# Turning, reversing and pinning the stress in a silicon nanosheet

**Student:** A Si nanosheet channel runs along [100] and carries 1 GPa of tension. Suppose I turn the channel to [110] and keep the stress. The valley splitting halves, so shouldn't the lowest conduction edge also fall only half as far?

**Lecturer:** Let us make that one of five questions. Start from your sheet and change one condition at a time:

1. the tension becomes compression;
2. the channel and its stress turn to [110];
3. they turn to [111];
4. they are misaligned from [100] by 10° within the (001) plane;
5. the width of the [100] sheet is pinned, so that it cannot contract sideways.

For each, predict the sign and size of the change in the valley edges, first by reasoning and then by calculation.

**Student:** I need the conventions before I commit myself.

**Lecturer:** The axes are $x=[100]$, $y=[010]$ and $z=[001]$. The stress $X$ is uniform, acts along the unit vector $\mathbf n$, and is positive for tension. Except in question 5, it is the sole stress. Electron energy counts upwards. We follow the six bulk $\Delta$ valleys to first order in strain and leave confinement energies out. The two valleys on one axis shift together, so I call them the $x$, $y$ and $z$ pairs. "Spread" means the highest edge minus the lowest.

## The rule

**Student:** Stress along [110] also shears the crystal in the cubic axes. Where does the shear enter?

**Lecturer:** Take a valley on the $x$ axis, whose band edge is nondegenerate apart from spin. The mirror $y\to-y$ leaves the valley in place but reverses $\varepsilon_{xy}$ and $\varepsilon_{yz}$. The mirror $z\to-z$ does the same to $\varepsilon_{xz}$. A term linear in any of these shears would change sign under an operation that leaves the energy unchanged, so its coefficient is zero. The fourfold symmetry about $x$ gives $\varepsilon_{yy}$ and $\varepsilon_{zz}$ equal coefficients. What remains is

$$
\Delta E_i=\Xi_d\,(\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz})+\Xi_u\,\varepsilon_{ii}.
$$

The first term is common to all valleys. The stress components are $\sigma_{ij}=Xn_in_j$, and Hooke's law for a cubic crystal gives

$$
\varepsilon_{ii}=(S_{11}-S_{12})\,X n_i^2+S_{12}X .
$$

Subtract the mean over the valleys, using $n_x^2+n_y^2+n_z^2=1$:

$$
\Delta E_i-\overline{\Delta E}=\Xi_u(S_{11}-S_{12})\,X\left(n_i^2-\tfrac13\right).
$$

**Student:** And the compliances?

**Lecturer:** Hooke's law written with stiffnesses gives $\sigma_{xx}-\sigma_{yy}=(C_{11}-C_{12})(\varepsilon_{xx}-\varepsilon_{yy})$. Hence $S_{11}-S_{12}=1/(C_{11}-C_{12})$, and one energy sets the scale:

$$
D=\frac{\Xi_u X}{C_{11}-C_{12}} .
$$

The compiled values by Oses (2018) are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa. For the deformation potential I take an assumed $\Xi_u=$ 9 eV, so every energy below belongs to this model. With $X=$ 1 GPa, $D=$ 88.5 meV.

In your original sheet $n_x^2=1$. The $x$ pair rises by $2D/3=$ 59.0 meV from the mean, while the $y$ and $z$ pairs fall by $D/3=$ 29.5 meV. The spread is $D$.

## Change 1: compression

**Student:** The rule is linear in $X$, so every shift changes sign and the spread keeps its size. The lowest edge should therefore sit as far below the mean as before.

**Lecturer:** Your first sentence is right. For the second, ask which edge is lowest.

**Student:** Under tension it was the $y$ and $z$ pairs. Under compression it is the $x$ pair alone.

**Lecturer:** The mean is fixed by three pairs. Two pairs that go down together balance one that goes up, so they go half as far as it does. After reversal the lone pair is at the bottom, and the lowest edge must lie twice as deep.

The calculation agrees: with $X\to-X$, the $x$ pair lies at $-2D/3$, or −59.0 meV, against −29.5 meV for the lowest edge under tension. The spread remains 88.5 meV, but the lowest level now contains two valleys instead of four.

## Change 2: the channel turns to [110]

**Student:** Now my opening claim. The stress is shared between $x$ and $y$, so the spread halves. I still say the lowest edge falls half as far.

**Lecturer:** Which pair is lowest now?

**Student:** The $z$ pair. It has $n_z=0$, and the other two have $n_i^2=1/2$.

**Lecturer:** So look at what the $z$ pair feels. The stress lies in the $xy$ plane both before and after the turn. The strain along $z$ is $\varepsilon_{zz}=S_{12}X$ in both cases. The volume strain is the sum

$$
\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz}=(S_{11}+2S_{12})X,
$$

which does not contain the direction at all. The $z$ edge therefore does not move when the channel turns, even on an absolute scale.

**Student:** Then how can the spread halve?

**Lecturer:** From above. The $x$ pair comes down from $+2D/3$ to $+D/6$, and the $y$ pair comes up from $-D/3$ to meet it. In numbers, both land at +14.7 meV, and the $z$ pair stays at −29.5 meV. The spread drops from 88.5 meV to 44.2 meV. The depth of the lowest edge is unchanged, while its valley count falls from four to two.

**Student:** So to recover the original spread along [110], I would need 2 GPa?

**Lecturer:** Yes, because the spread is $\Xi_uX/[2(C_{11}-C_{12})]$ there. But that would also double the depth of the $z$ pair below the mean. Equal spread does not mean an equal set of edges.

## Change 3: the channel turns to [111]

**Student:** The stress is as large as before and the crystal certainly deforms. I find it hard to accept that the splitting disappears altogether.

**Lecturer:** Rotate the stressed crystal by 120° about [111]. The stress is unchanged, but the rotation carries $x$ to $y$, $y$ to $z$ and $z$ to $x$. Nothing is left that could tell the pairs apart, so their edges must be equal.

The rule says the same: $n_i^2=1/3$ for every axis, and each shift from the mean is zero. The spread goes from 88.5 meV to 0. The mean itself still shifts by $(\Xi_d+\Xi_u/3)(S_{11}+2S_{12})X$, the same amount as for [100].

## Change 4: a misalignment of 10°

**Student:** Turning by 45° costs half the spread. For 10° I would take a proportional share, which makes a loss of 9.83 meV.

**Lecturer:** Would a turn by the same angle in the opposite sense cost a different amount?

**Student:** No, the two directions are mirror images.

**Lecturer:** Then the loss is an even function of the angle $\theta$, and a smooth even function has no linear term. Near [100] the loss must begin with $\theta^2$, so a proportional share is the wrong form.

Put $\mathbf n=(\cos\theta,\sin\theta,0)$ into the rule. For $0\le\theta\le45°$ the $x$ pair is highest and the $z$ pair lowest:

$$
\Delta E_x-\Delta E_z=D\cos^2\theta,\qquad
\Delta E_y-\Delta E_z=D\sin^2\theta .
$$

The spread becomes 85.8 meV. The loss is $D\sin^2\theta=$ 2.67 meV, or 3.02 percent.

**Student:** And the second formula says that the four low valleys no longer share one edge.

**Lecturer:** Right. The $y$ pair rises above the $z$ pair by the same 2.67 meV that the spread loses, since $\cos^2\theta+\sin^2\theta=1$.

The plot below shows the three valley edges, measured from their mean, as the channel turns from [100] to [110] within the (001) plane under a fixed tension of 1 GPa. The $x$ and $y$ edges start out flat, which is why a misalignment of 10° costs so little, and they meet at [110]. The $z$ edge stays where it is throughout.

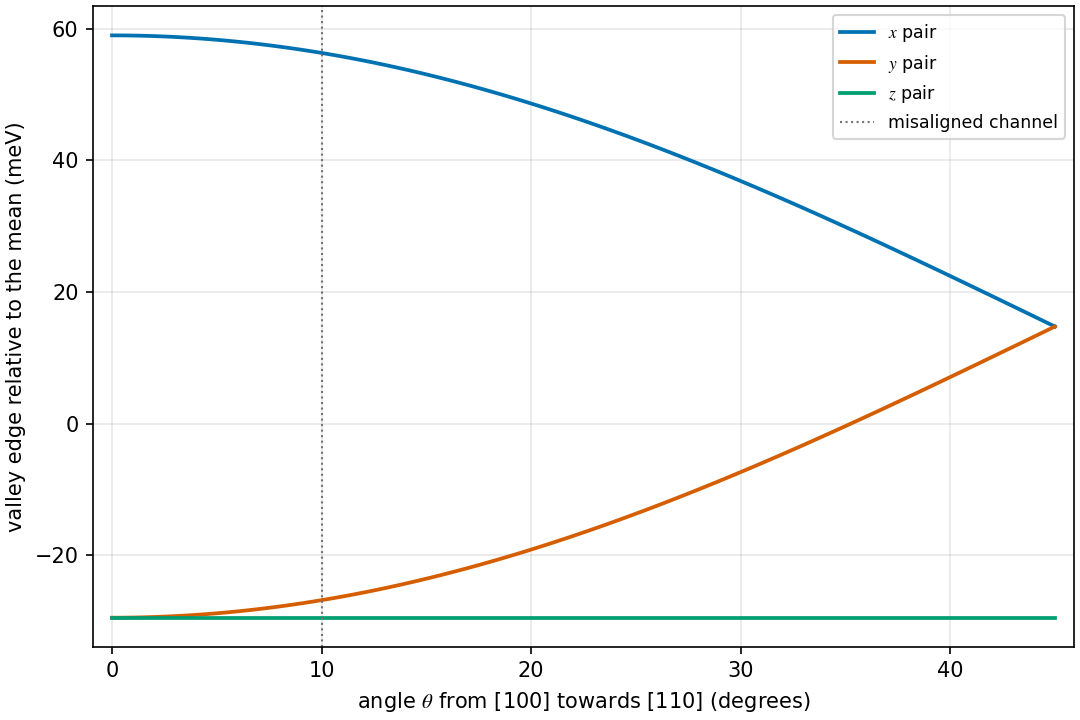

## Change 5: the width is pinned

**Student:** Back to [100] with the same $X$ along the channel. If the sheet cannot contract along $y$, it is stiffer and stretches less. Less stretch, less spread.

**Lecturer:** It does stretch less. But the spread compares the $x$ pair with the lowest pair, so you need a second strain.

**Student:** The sheet can still contract along $z$. Since $y$ is blocked, perhaps it contracts more there?

**Lecturer:** It does, and the two changes cancel in the spread. The reason lies in the stresses: $\varepsilon_{xx}-\varepsilon_{zz}=(S_{11}-S_{12})(\sigma_{xx}-\sigma_{zz})$. The pinning adds a stress along $y$, which is absent from this difference. The top face is free, so $\sigma_{zz}=0$ and the difference in stress is still $X$.

Now the size. Zero strain along $y$ requires $S_{12}X+S_{11}\sigma_{yy}=0$, so

$$
\sigma_{yy}=\nu X,\qquad
\nu=-\frac{S_{12}}{S_{11}}=\frac{C_{12}}{C_{11}+C_{12}} ,
$$

with $\nu=$ 0.279. The strain $\varepsilon_{xx}$ falls by $\nu^2S_{11}X$, and $\varepsilon_{zz}$ falls by the same amount. Multiplied by $\Xi_u$, each change is worth 5.37 meV. The spread stays at 88.5 meV.

**Student:** So pinning changes nothing?

**Lecturer:** It changes the middle level. The $y$ pair feels the added tension and rises above the $z$ pair by $\nu D=$ 24.6 meV. The four low valleys split into two pairs, as they did under misalignment, but here without any loss of spread.

## The answers side by side

Energies are in meV, each row measured from its own valley mean.

| Condition | $x$ pair | $y$ pair | $z$ pair | Spread |
|---|---:|---:|---:|---:|
| [100], tension | 59.0 | −29.5 | −29.5 | 88.5 |
| [100], compression | −59.0 | 29.5 | 29.5 | 88.5 |
| [110], tension | 14.7 | 14.7 | −29.5 | 44.2 |
| [111], tension | 0 | 0 | 0 | 0 |
| 10° from [100], tension | 56.3 | −26.8 | −29.5 | 85.8 |
| [100], tension, width pinned | 50.8 | −13.1 | −37.7 | 88.5 |

**Student:** Let me try one with two changes at once: compression along [110]. The signs in the third row reverse. The $x$ and $y$ pairs lie lowest, at −14.7 meV, and the $z$ pair is at +29.5 meV.

**Lecturer:** Correct. Now double that compression.

**Student:** The $x$ and $y$ pairs go to $-D/3$ and the $z$ pair to $+2D/3$. That is the first row with the axes renamed, as if I had pulled along [001] with 1 GPa.

**Lecturer:** Measured from the mean, the two are identical. Squeezing along [110] with $2X$ puts $-X$ on each of $x$ and $y$. Adding an equal tension $X$ on all three axes turns this into a pull $X$ along $z$, and equal tension on all axes moves the mean without separating the valleys.